# How far apart is "distant"? The point-dipole assumption behind the $R^{-6}$ law

The second-order correlation energy of two localised electron pairs falls as $R^{-6}$ when each transition density is replaced by its dipole. This guide finds where that replacement enters, drops it, derives the next term, and evaluates it for a model of the hydride pairs in solid LiH. Stop at each **Predict** and write down an answer before reading on.

## Conventions and premises

Formulas are in Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) unless $E_h$ or $a_0$ is written out. Orbitals are real, and

$$(ia|jb)=\iint i(\mathbf r)a(\mathbf r)\,\frac{1}{|\mathbf r-\mathbf r'|}\,j(\mathbf r')b(\mathbf r')\,d\mathbf r\,d\mathbf r' .$$

Orbital $i$ is doubly occupied and centred at $A$; orbital $j$ is doubly occupied and centred at $B$. The vector from $A$ to $B$ is $R\,\mathbf n$. The premises are:

1. The Fock matrix is diagonal in the site orbitals, with occupied elements $F_{ii}$, $F_{jj}$ and virtual energies $\epsilon_a$, $\epsilon_b$.
2. Products of orbitals on different sites are set to zero. Virtual $a$ then sits at $A$, virtual $b$ sits at $B$, and the exchange integral $(ib|ja)$ vanishes.
3. Each transition density, $ia$ or $jb$, acts through its dipole alone. All higher multipoles are set to zero, even where the dipole vanishes.

The second-order energy is a sum of $e_{ij}$ over ordered pairs. Under premises 1 and 2, the two orderings together give

$$e_{ij}+e_{ji}=-4\sum_{ab}\frac{(ia|jb)^2}{\Delta_{ab}},\qquad \Delta_{ab}=\epsilon_a+\epsilon_b-F_{ii}-F_{jj}.$$

No power of $R$ has appeared yet. It comes from premise 3, the assumption under study.

## Where the assumption enters

**Predict.** The monopole of the density $ia$ is $\int i\,a\,d\mathbf r$. What is its value, and which multipole leads?

**Answer.** Orthogonality makes it zero, so the dipole leads wherever it is non-zero. With $\mathbf r_{ia}=\langle i|\mathbf r_1|a\rangle$, where $\mathbf r_1$ is measured from $A$, and $\mathbf r_{jb}$ defined likewise from $B$,

$$(ia|jb)\to\frac{\mathbf r_{ia}\cdot\mathbf r_{jb}-3(\mathbf r_{ia}\cdot\mathbf n)(\mathbf r_{jb}\cdot\mathbf n)}{R^3}.$$

The electronic dipoles are $\boldsymbol\mu=-\mathbf r$, and the two signs cancel in the product. Squaring gives $R^{-6}$. Averaging the squared angular factor over independent orientations gives $\tfrac23|\boldsymbol\mu_{ia}|^2|\boldsymbol\mu_{jb}|^2$, hence

$$e_{ij}+e_{ji}\to-\frac{C_6}{R^6},\qquad C_6=\frac83\sum_{ab}\frac{|\boldsymbol\mu_{ia}|^2|\boldsymbol\mu_{jb}|^2}{\Delta_{ab}} .$$

Orthogonality removed the monopole. It did not remove the quadrupole. Discarding the quadrupole is a separate step, and that is the step we now undo.

## Restoring the next multipole

Put $\mathbf n$ along $z$ and expand the Coulomb interaction in $\mathbf r_1$ and $\mathbf r_2$. Terms that contain the coordinates of one electron alone drop out, because the other transition density has no monopole. The first two orders of the rest are

$$V=\frac{x_1x_2+y_1y_2-2z_1z_2}{R^3}+\frac{v_{21}-v_{12}}{R^4}+\dots$$

with

$$v_{21}=-3\,q_0(1)\,z_2+3x_1z_1x_2+3y_1z_1y_2,\qquad q_0=\frac{3z^2-r^2}{2}.$$

Here $v_{21}$ couples a quadrupole at $A$ to a dipole at $B$, and $v_{12}$ is the same expression with the electron labels exchanged.

**Predict.** The integral now has an $R^{-3}$ part and an $R^{-4}$ part. Squaring it seems to produce a cross term in $R^{-7}$. Does that term survive if $i$ and $j$ are spherical?

**Answer.** It vanishes. For a spherical $i$, choose virtuals of definite angular momentum. A $p$ virtual has a transition dipole and no transition quadrupole; a $d$ virtual has the reverse. The $R^{-3}$ part needs the pair $(p,p)$, while the $R^{-4}$ part needs $(d,p)$ or $(p,d)$. No single term of the sum over $a,b$ contains both.

The same argument removes the product of the $R^{-3}$ and $R^{-5}$ parts. The $R^{-5}$ part couples multipoles whose orders add to four, and $(p,p)$ adds to two. The first correction is therefore the square of the $R^{-4}$ part, and it falls as $R^{-8}$.

## A model pair with every sum in closed form

Let each electron of a hydride pair move in an isotropic harmonic mean field of frequency $\omega$. This is a model of the pair, with the occupied orbital

$$i(\mathbf r)\propto e^{-r^2/(4\sigma^2)},\qquad \sigma^2=\langle z^2\rangle=\frac1{2\omega}.$$

Multiplying $i$ by $x$, $y$ or $z$ gives a $p$ state at excitation energy $\omega$. Multiplying it by $q_0$, $xz$ or $yz$ gives a $d$ state at $2\omega$. Each operator thus reaches one virtual, and the transition moments are

$$\langle i|z|p_z\rangle=\sigma,\qquad \langle i|q_0|d_0\rangle=\sqrt3\,\sigma^2,\qquad \langle i|xz|d_{xz}\rangle=\sigma^2 .$$

The $x$ and $y$ partners follow by symmetry.

**The leading term.** The three $(p,p)$ integrals are $\sigma^2/R^3$, $\sigma^2/R^3$ and $-2\sigma^2/R^3$. Their squares add to $6\sigma^4/R^6$, and the denominator is $2\omega$. So

$$C_6=4\cdot\frac{6\sigma^4}{2\omega}=\frac{12\sigma^4}{\omega}.$$

The averaged formula agrees: $\sum_a|\boldsymbol\mu_{ia}|^2=3\sigma^2$ on each site, and $\tfrac83(3\sigma^2)^2/(2\omega)=12\sigma^4/\omega$.

**Predict.** Which integrals enter the next term, and what do their squares add up to?

**Answer.** With the $d$ virtual at $A$, they are

$$(i\,d_0|j\,p_z)=-\frac{3\sqrt3\,\sigma^3}{R^4},\qquad (i\,d_{xz}|j\,p_x)=(i\,d_{yz}|j\,p_y)=\frac{3\sigma^3}{R^4}.$$

The squares add to $(27+9+9)\,\sigma^6/R^8=45\,\sigma^6/R^8$. Placing the $d$ virtual at $B$ gives the same sum again. The denominator is $\omega+2\omega=3\omega$, so

$$C_8=4\cdot\frac{2\cdot45\,\sigma^6}{3\omega}=10\,\sigma^2\,C_6 .$$

Using $1/\omega=2\sigma^2$ and restoring the energy unit,

$$\boxed{\,e_{ij}+e_{ji}=-24\,E_h\left(\frac{\sigma}{R}\right)^6\left[1+\frac{10\,\sigma^2}{R^2}+\dots\right]\,}$$

The correction has the same sign as the leading term, so the dipole law underestimates the magnitude of this two-term energy.

**Predict.** Suppose you had used one common denominator for all excitations. Would the coefficient 10 go up or down?

**Answer.** Up, to $2\cdot45/6=15$. The $(d,p)$ excitation costs $3\omega$ against $2\omega$ for $(p,p)$, and this ratio brings 15 down to 10.

## Fixing the size of the hydride pair

The correction depends on $\sigma/R$ alone. Two inputs set it for the LiH model.

The first is the geometry. In the rock-salt structure the hydride sites form a face-centred cubic lattice. The cubic lattice constant is an assumed $a=$ 4 Å. The nearest hydride–hydride distance is then $a/\sqrt2=$ 2.83 Å, and the volume per hydride is $a^3/4$.

The second is the high-frequency dielectric constant of LiH, $\varepsilon_\infty=$ 3.61 (compiled value, arXiv:2311.05107). The model assigns the whole electronic response to the hydride pairs and treats them as point-polarisable sites of a cubic lattice. The Clausius–Mossotti relation then gives the polarisability volume

$$\alpha'=\frac{3}{4\pi}\,\frac{a^3}{4}\,\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}.$$

**Predict.** How does the polarisability of the model pair depend on $\sigma$?

**Answer.** A static field $\mathcal E$ shifts each independent electron by a distance $\mathcal E/\omega^2$. Two electrons give a polarisability $2/\omega^2=8\sigma^4$ in atomic units. With lengths written out,

$$\alpha'=\frac{8\sigma^4}{a_0}\quad\Longrightarrow\quad\sigma=\left(\frac{\alpha' a_0}{8}\right)^{1/4}.$$

The numbers are $\alpha'=$ 1.78 Å$^3$ and $\sigma=$ 0.586 Å. They belong to the model, since they rest on the assumed lattice constant and on the oscillator picture.

## How large is the correction?

**Predict.** Take nearest neighbours. Is $10\sigma^2/R^2$ a matter of a few per cent, or more?

**Answer.** It is 42.9 %. The dipole term of the pair energy is −51.4 meV, and the $R^{-8}$ term adds −22.0 meV.

The distance to shell $n$ is $a\sqrt{n/2}$ for the first five shells, so the relative correction falls as $1/n$:

| Shell $n$ | Neighbours | $R$ / Å | $10\sigma^2/R^2$ in % |
|---|---|---|---|
| 1 | 12 | 2.83 | 42.9 |
| 2 | 6 | 4 | 21.4 |
| 3 | 24 | 4.90 | 14.3 |
| 4 | 12 | 5.66 | 10.7 |
| 5 | 24 | 6.32 | 8.57 |

The boxed formula turns this into a distance criterion. The $R^{-8}$ term is below one tenth of the $R^{-6}$ term when $R>10\sigma$, which is 5.86 Å here. The fifth shell meets the criterion and the fourth does not.

**Predict.** Add the pair energies over these five shells. Does the relative correction stay near its first-shell value, or near its fifth-shell value?

**Answer.** Near the first. The dipole energies carry the weights $N_n/n^3$, with $N_n$ the number of neighbours, and the corrections carry $N_n/n^4$. The summed $R^{-8}$ energy is 39.0 % of the summed $R^{-6}$ energy.

**Predict.** How strongly does the first-shell result depend on the assumed $a$?

**Answer.** Inserting $\sigma$ and $R=a/\sqrt2$ gives

$$\frac{10\sigma^2}{R^2}=5\sqrt{\frac{3}{8\pi}\,\frac{a_0}{a}\,\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}} .$$

At fixed $\varepsilon_\infty$ the correction varies as $a^{-1/2}$. A small relative change in $a$ changes it by half as much, in the opposite direction.

## Does penetration cancel the correction?

The multipole expansion places the two transition densities outside each other. Gaussian tails interpenetrate, so the integrals at the nearest-neighbour distance deserve a direct evaluation. Premise 2 stays in force.

**Predict.** The density $i^2$ is a Gaussian. How can the density $i\,p_z$ be obtained from it without a new integral?

**Answer.** By moving its centre: $i\,p_z=\sigma\,\partial(i^2)/\partial A_z$. In the same way,

$$i\,d_{xz}=\sigma^2\frac{\partial^2(i^2)}{\partial A_x\partial A_z},\qquad i\,d_0=\frac{\sigma^2}{\sqrt3}\left[\frac{\partial^2}{\partial A_z^2}-\frac12\frac{\partial^2}{\partial A_x^2}-\frac12\frac{\partial^2}{\partial A_y^2}\right]i^2 .$$

Every integral is then a derivative of the repulsion between two unit Gaussian densities,

$$J(R)=\frac{\operatorname{erf}(R/2\sigma)}{R}.$$

With primes for $d/dR$,

$$(i\,p_z|j\,p_z)=-\sigma^2J'',\qquad (i\,p_x|j\,p_x)=-\sigma^2\frac{J'}{R},$$

$$(i\,d_0|j\,p_z)=\frac{\sigma^3}{\sqrt3}\frac{d}{dR}\left(J''-\frac{J'}{R}\right),\qquad (i\,d_{xz}|j\,p_x)=\sigma^3\frac{d}{dR}\frac{J'}{R}.$$

Setting $J=1/R$ recovers all the multipole values used above. The difference between $J$ and $1/R$ is $-\operatorname{erfc}(R/2\sigma)/R$, which decays as a Gaussian times powers of $R$. Penetration therefore adds no inverse power of $R$, and $C_8$ is unchanged.

At the nearest-neighbour distance, penetration multiplies the $(p,p)$ energy by 0.923 and the combined $(d,p)$ and $(p,d)$ energy by 0.792. Measured against the bare $R^{-6}$ law, the first factor costs 7.72 %, while the restored quadrupole channels still contribute 33.9 %. The gain exceeds the loss, so in these channels the pair energy remains larger in magnitude than the point-dipole value.

$R$, the distance between the two pairs, is varied in the plot at fixed $\sigma=$ 0.586 Å, and each energy is divided by its point-dipole value. At the nearest-neighbour distance, penetration lowers the curve but leaves it above the dipole law. At larger distances the two curves merge, and both approach the dipole law only slowly.

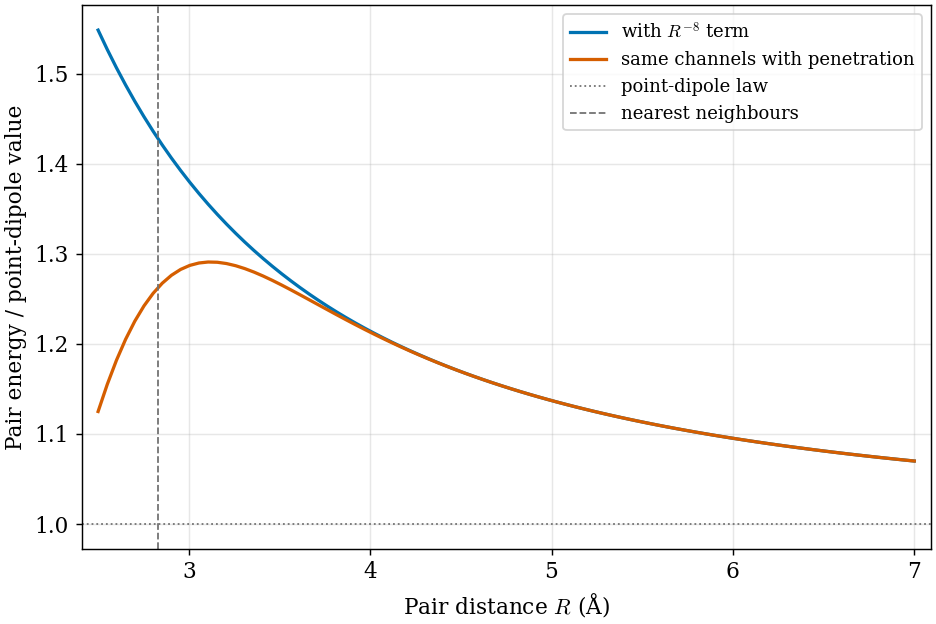

